# Mobility when acoustic phonons and ionised impurities scatter together

Dear colleague,

When acoustic phonons and ionised impurities both limit the electrons in your drift layer, their two separate mobilities $\mu_L$ and $\mu_I$ determine the combined mobility in closed form:

$$\mu=\mu_L\left[1+X^2\left(\mathrm{Ci}(X)\cos X+\sin X\left(\mathrm{Si}(X)-\tfrac{\pi}{2}\right)\right)\right],\qquad X^2=\frac{6\mu_L}{\mu_I}.$$

This value lies below the one from Matthiessen's rule, $1/\mu_M=1/\mu_L+1/\mu_I$. Below I derive both statements, then the two limits and the way to invert the formula, and I finish with a worked case.

## Premises and conventions

The elementary charge is $q>0$, so an electron carries $-q$. The electric field is $\mathbf F$, the electron energy $E$ is counted from the band edge, and $x=E/k_BT$. Mobility is a positive number, the component of the drift velocity opposite to the field divided by the field strength. The sine and cosine integrals are

$$\mathrm{Si}(X)=\int_0^X\frac{\sin u}{u}\,du,\qquad \mathrm{Ci}(X)=-\int_X^\infty\frac{\cos u}{u}\,du,\qquad \mathrm{Si}(\infty)=\frac{\pi}{2}.$$

The premises are these.

1. The band is parabolic and isotropic, $E=\hbar^2k^2/2m$, with a density of states proportional to $E^{1/2}$. Several ellipsoidal valleys are treated further on.
2. The electrons are nondegenerate, so that $f_0\propto e^{-E/k_BT}$ in equilibrium.
3. The field is uniform, steady and weak, and the response is taken to first order in it.
4. Scattering is elastic, and its probability depends on the energy and on the angle $\theta$ between the old and the new wave vector.
5. The two mechanisms act independently, so their transition rates add.
6. The relaxation times follow the laws $\tau_L\propto E^{-1/2}$ for acoustic phonons and $\tau_I\propto E^{3/2}$ for ionised impurities.

The sixth premise condenses two simple models.

**Acoustic phonons.** For deformation-potential coupling, the squared matrix element at phonon wave number $Q$ is proportional to $Q^2N_Q/\omega_Q$. With $\omega_Q\propto Q$ and the classical occupation $N_Q=k_BT/\hbar\omega_Q$, used for absorption and emission alike, the dependence on $Q$ cancels and a factor $T$ remains. The rate then follows the density of final states, $1/\tau_L\propto T\,E^{1/2}$.

**Ionised impurities.** The squared Coulomb matrix element is proportional to $Q^{-4}$, with $Q^2=2k^2(1-\cos\theta)$. Weighting by the momentum loss $1-\cos\theta$ and by the density of states gives, for an impurity density $N_I$,

$$\frac{1}{\tau_I}\propto N_I\,\frac{E^{1/2}}{k^4}\int\frac{\sin\theta\,d\theta}{1-\cos\theta}.$$

The angular integral is a logarithm that needs a cut-off at small angles. I take this logarithm as a constant, independent of energy. Since $k^4\propto E^2$, the rate is $1/\tau_I\propto N_I\,E^{-3/2}$.

## Step 1: from the Boltzmann equation to an average over energy

Write $f=f_0+f_1$, with $f_1$ of first order in the field. The force on an electron is $-q\mathbf F$, and $\nabla_{\mathbf k}f_0=\hbar\mathbf v\,\partial f_0/\partial E$. The steady Boltzmann equation to first order is therefore

$$-q\,\mathbf F\cdot\mathbf v\,\frac{\partial f_0}{\partial E}=\left(\frac{\partial f}{\partial t}\right)_{\rm coll}.$$

Try $f_1=\mathbf F\cdot\mathbf k\,\varphi(E)$. Elastic scattering leaves $\varphi$ unchanged. After averaging over the azimuth around $\mathbf k$, the new wave vector $\mathbf k'$ contributes $\mathbf k\cos\theta$. With the transition rate $W$, the collision term becomes

$$\left(\frac{\partial f}{\partial t}\right)_{\rm coll}=-\frac{f_1}{\tau},\qquad \frac1\tau=\sum_{\mathbf k'}W(\mathbf k,\mathbf k')(1-\cos\theta).$$

The trial form thus solves the equation. Because $W$ is a sum of two parts, so is the relaxation rate at each energy:

$$\frac{1}{\tau(E)}=\frac{1}{\tau_L(E)}+\frac{1}{\tau_I(E)}.$$

With $\partial f_0/\partial E=-f_0/k_BT$, the solution reads

$$f_1=-\frac{q\,\tau}{k_BT}\,(\mathbf F\cdot\mathbf v)\,f_0 .$$

The drift velocity is $\sum\mathbf v f_1/\sum f_0$. It points against the field, as it must for negative charges. On a surface of constant energy, the average of $\cos^2$ over all directions is $1/3$, so the squared velocity component along the field averages to $v^2/3=2E/3m$. Hence

$$\mu=\frac{2q}{3m}\,\frac{\int_0^\infty\tau\,x^{3/2}e^{-x}\,dx}{\int_0^\infty x^{1/2}e^{-x}\,dx}.$$

The denominator is $\Gamma(3/2)$, and $\tfrac32\Gamma(3/2)=\Gamma(5/2)$. This gives the compact form

$$\mu=\frac{q}{m}\langle\tau\rangle,\qquad \langle\tau\rangle=\frac{1}{\Gamma(5/2)}\int_0^\infty\tau(x)\,x^{3/2}e^{-x}\,dx .$$

The weight integrates to one, so a constant $\tau$ returns $\mu=q\tau/m$.

**Ellipsoidal valleys.** Suppose a valley has principal masses $m_1,m_2,m_3$, and take as an additional premise that its collision term is $-f_1/\tau(E)$ with one scalar $\tau(E)$ common to all valleys. With a reference mass $m_0$ and the scaled components $w_i=k_i\sqrt{m_0/m_i}$, the energy is $\hbar^2w^2/2m_0$ and its surfaces are spheres in $\mathbf w$. Since $v_i=\hbar w_i/\sqrt{m_0m_i}$, the average of $v_iv_j$ over such a surface is $\delta_{ij}\,2E/3m_i$. For the drift component along a field in the direction of the unit vector $\mathbf n$, the factor $1/m$ is replaced by $\sum_i n_i^2/m_i$, averaged over the valleys with their populations. This factor multiplies $\mu$, $\mu_L$ and $\mu_I$ equally, so every relation between the three mobilities below remains the same.

## Step 2: the separate mobilities and the parameter X

Write the two relaxation times with constants $a$ and $b$, which are their values at $E=k_BT$:

$$\tau_L=a\,x^{-1/2},\qquad \tau_I=b\,x^{3/2}.$$

If either mechanism acts alone, the average gives

$$\mu_L=\frac{q}{m}\,\frac{a}{\Gamma(5/2)}\int_0^\infty x\,e^{-x}dx=\frac{q}{m}\,\frac{a}{\Gamma(5/2)},$$

$$\mu_I=\frac{q}{m}\,\frac{b}{\Gamma(5/2)}\int_0^\infty x^3e^{-x}dx=\frac{q}{m}\,\frac{6b}{\Gamma(5/2)}.$$

Their ratio is $\mu_L/\mu_I=a/6b$. Define $X^2=a/b$. Then

$$X^2=\frac{6\mu_L}{\mu_I}.$$

The factor 6 is $3!$, from the impurity average. The parameter also has a direct meaning: $\tau_L=\tau_I$ when $x^2=a/b$, that is, at the energy $E_c=Xk_BT$. Below $E_c$ the impurities have the larger momentum relaxation rate, and above it the phonons do.

## Step 3: the combined mobility as one integral

Adding the rates at fixed energy gives

$$\frac1\tau=\frac{x^{1/2}}{a}+\frac{x^{-3/2}}{b}
\quad\Longrightarrow\quad
\tau=\frac{a\,x^{3/2}}{x^2+X^2}.$$

Insert this into the average and divide by $\mu_L$:

$$\frac{\mu}{\mu_L}=\int_0^\infty\frac{x^3e^{-x}}{x^2+X^2}\,dx .$$

The mass, the charge and $\Gamma(5/2)$ have cancelled. Now divide the polynomials,

$$\frac{x^3}{x^2+X^2}=x-\frac{X^2x}{x^2+X^2},$$

and use $\int_0^\infty xe^{-x}dx=1$. The result is

$$\frac{\mu}{\mu_L}=1-X^2J(X),\qquad J(X)=\int_0^\infty\frac{x\,e^{-x}}{x^2+X^2}\,dx=\int_0^\infty\frac{t\,e^{-Xt}}{1+t^2}\,dt,$$

where the last form follows from $x=Xt$.

## Step 4: the integral J in terms of Si and Ci

The aim is to replace the fraction $t/(1+t^2)$ by an integral over a cosine. For a finite upper limit $S$, direct integration gives

$$\int_0^S e^{-ts}\cos s\,ds=\frac{t}{1+t^2}+\frac{e^{-tS}(\sin S-t\cos S)}{1+t^2}.$$

Multiply by $e^{-Xt}$ and integrate over $t$ from zero to infinity. On the left the order of integration may be exchanged, because the integral of the absolute value is at most $\int_0^S ds/(X+s)$, which is finite for $X>0$. The left side becomes

$$\int_0^S\cos s\left(\int_0^\infty e^{-(X+s)t}dt\right)ds=\int_0^S\frac{\cos s}{X+s}\,ds .$$

On the right, the first term gives $J(X)$. For the second, the Cauchy–Schwarz inequality gives $|\sin S-t\cos S|\le\sqrt{1+t^2}$, so its contribution is at most

$$\int_0^\infty e^{-(X+S)t}\,dt=\frac{1}{X+S}$$

in magnitude. It vanishes as $S\to\infty$, and therefore

$$J(X)=\int_0^\infty\frac{\cos s}{X+s}\,ds .$$

Substitute $u=X+s$ and expand $\cos(u-X)=\cos u\cos X+\sin u\sin X$:

$$J(X)=\cos X\int_X^\infty\frac{\cos u}{u}\,du+\sin X\int_X^\infty\frac{\sin u}{u}\,du .$$

By the definitions at the start, the first integral is $-\mathrm{Ci}(X)$ and the second is $\pi/2-\mathrm{Si}(X)$. So

$$J(X)=-\mathrm{Ci}(X)\cos X-\sin X\left(\mathrm{Si}(X)-\frac{\pi}{2}\right).$$

Inserting this into $\mu/\mu_L=1-X^2J(X)$ yields the stated formula.

## Step 5: why Matthiessen's value is too high

Matthiessen's rule adds inverse mobilities, which means adding the inverses of the averaged times. The Boltzmann equation instead adds the rates at each energy and averages afterwards. An identity shows which order gives the larger number. For any constant $\lambda$,

$$\lambda^2\tau_L+(1-\lambda)^2\tau_I-\frac{\tau_L\tau_I}{\tau_L+\tau_I}=\frac{\left[\lambda\tau_L-(1-\lambda)\tau_I\right]^2}{\tau_L+\tau_I}\ \ge 0 .$$

The fraction on the left is the combined $\tau$. Average over energy with the weight of Step 1 and choose

$$\lambda=\frac{\langle\tau_I\rangle}{\langle\tau_L\rangle+\langle\tau_I\rangle}.$$

The first two terms then add up to the Matthiessen combination, so that

$$\langle\tau\rangle\le\frac{\langle\tau_L\rangle\langle\tau_I\rangle}{\langle\tau_L\rangle+\langle\tau_I\rangle}.$$

Equality would require $\tau_L/\tau_I$ to be the same at almost every energy. Here $\tau_L/\tau_I=X^2/x^2$ varies with energy, so the inequality is strict:

$$\mu<\mu_M=\frac{\mu_L}{1+X^2/6}\qquad\text{for every finite }X>0 .$$

## Step 6: the two limits

**Few impurities, $X\to0$.** With Euler's constant $\gamma$, the expansions $\mathrm{Ci}(X)=\gamma+\ln X+O(X^2)$ and $\mathrm{Si}(X)=X+O(X^3)$ give

$$\frac{\mu}{\mu_L}=1+X^2(\ln X+\gamma)-\frac{\pi}{2}X^3+O(X^4|\ln X|).$$

Matthiessen's rule gives $1-X^2/6+O(X^4)$ instead. Plotted against $\mu_L/\mu_I=X^2/6$, its curve starts with slope $-1$, whereas the slope of the Boltzmann result tends to $-\infty$ logarithmically. The logarithm comes from low energies: for small $X$ the integrand of $J$ behaves as $1/x$ in the range $X\ll x\ll1$. The first impurities added to a pure layer therefore lower the mobility faster than the sum of inverse mobilities predicts.

The curve of the closed formula drops more steeply at the start than Matthiessen's and stays below it over the whole range shown. Both give the combined mobility in units of $\mu_L$ against $\mu_L/\mu_I$, the only parameter on which this ratio depends.

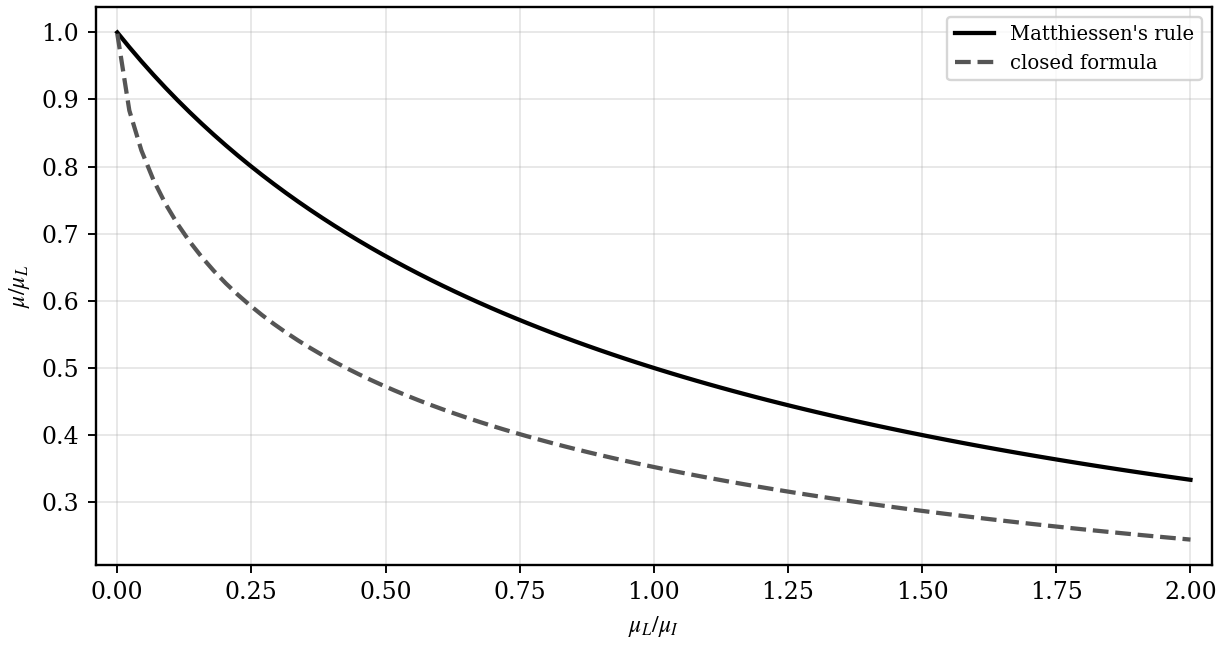

**Many impurities, $X\to\infty$.** Use

$$\frac{1}{x^2+X^2}=\frac{1}{X^2}-\frac{x^2}{X^2(x^2+X^2)}$$

in the integral of Step 3. The first term gives $3!/X^2=\mu_I/\mu_L$. The second is negative and smaller in magnitude than $x^2/X^4$, so

$$0<\frac{\mu_I}{\mu_L}-\frac{\mu}{\mu_L}<\frac{5!}{X^4}.$$

Relative to $\mu_I/\mu_L=6/X^2$, the difference is less than $20/X^2$. The combined mobility thus approaches $\mu_I$ from below.

## Step 7: reading the formula backwards

You may have a measured $\mu$ and a value of $\mu_L$, and want $\mu_I$. At each $x>0$, the integrand $x^3e^{-x}/(x^2+X^2)$ falls as $X$ grows. The ratio $\mu/\mu_L$ therefore falls continuously from 1 at $X=0$ to 0 as $X\to\infty$, and each ratio between 0 and 1 belongs to one value of $X$. Solve for it numerically and take $\mu_I=6\mu_L/X^2$.

Matthiessen's rule would give a different impurity mobility,

$$\mu_I^{(M)}=\left(\frac1\mu-\frac1{\mu_L}\right)^{-1}.$$

Because $\mu<\mu_M$, we have $1/\mu-1/\mu_L>1/\mu_I$, and hence $\mu_I^{(M)}<\mu_I$. The rule attributes too much scattering to the impurities.

The scattering laws also tell you how $X$ moves with temperature. Let the band masses, the coupling constants, the permittivity, the ionised density $N_I$ and the Coulomb logarithm be independent of temperature. Evaluating the two relaxation times at $E=k_BT$ gives $a\propto T^{-3/2}$ and $b\propto T^{3/2}$. Then $\mu_L\propto T^{-3/2}$, $\mu_I\propto T^{3/2}$ and $X\propto T^{-3/2}$. Cooling the layer moves it towards the impurity limit.

## A worked case at 150 K

Take a model n-type semiconductor in the role of a 3C-SiC drift layer at 150 K, with $\mu_I$ equal to 5 times $\mu_L$. For the absolute scale I assume $\mu_L$ = 1000 cm²/(V s). The mobilities below are therefore those of the model, while the ratios follow from the given factor 5.

The parameter is $X^2$ = 1.20, so $X$ = 1.095. The special functions are $\mathrm{Ci}(X)$ = 0.3830 and $\mathrm{Si}(X)$ = 1.025. The bracket in the formula then gives $\mu/\mu_L$ = 0.628, against 0.833 from Matthiessen's rule.

| Quantity | Value in cm²/(V s) |
|---|---|
| Acoustic phonons alone, $\mu_L$ (assumed) | 1000 |
| Ionised impurities alone, $\mu_I$ | 5000 |
| Both, Matthiessen's rule, $\mu_M$ | 833 |
| Both, closed formula, $\mu$ | 628 |

The combined mobility lies 24.6 % below the Matthiessen value.

The energy scale shows where the current is lost. With $k_BT$ = 12.9 meV, the two momentum relaxation rates are equal at $E_c$ = 14.2 meV. With phonons alone, electrons below $E_c$ would carry the fraction $1-(1+X)e^{-X}$ = 0.299 of the current. With both mechanisms, their share falls to 0.128.

Now read the case backwards. Suppose the layer showed $\mu$ = 628 cm²/(V s) and you subtracted inverse mobilities. You would infer an impurity mobility of 1690 cm²/(V s), whereas the model contains 5000 cm²/(V s). At a fixed temperature and a fixed Coulomb logarithm, $\mu_I\propto1/N_I$, so the subtraction would overestimate the ionised density by a factor of 2.96.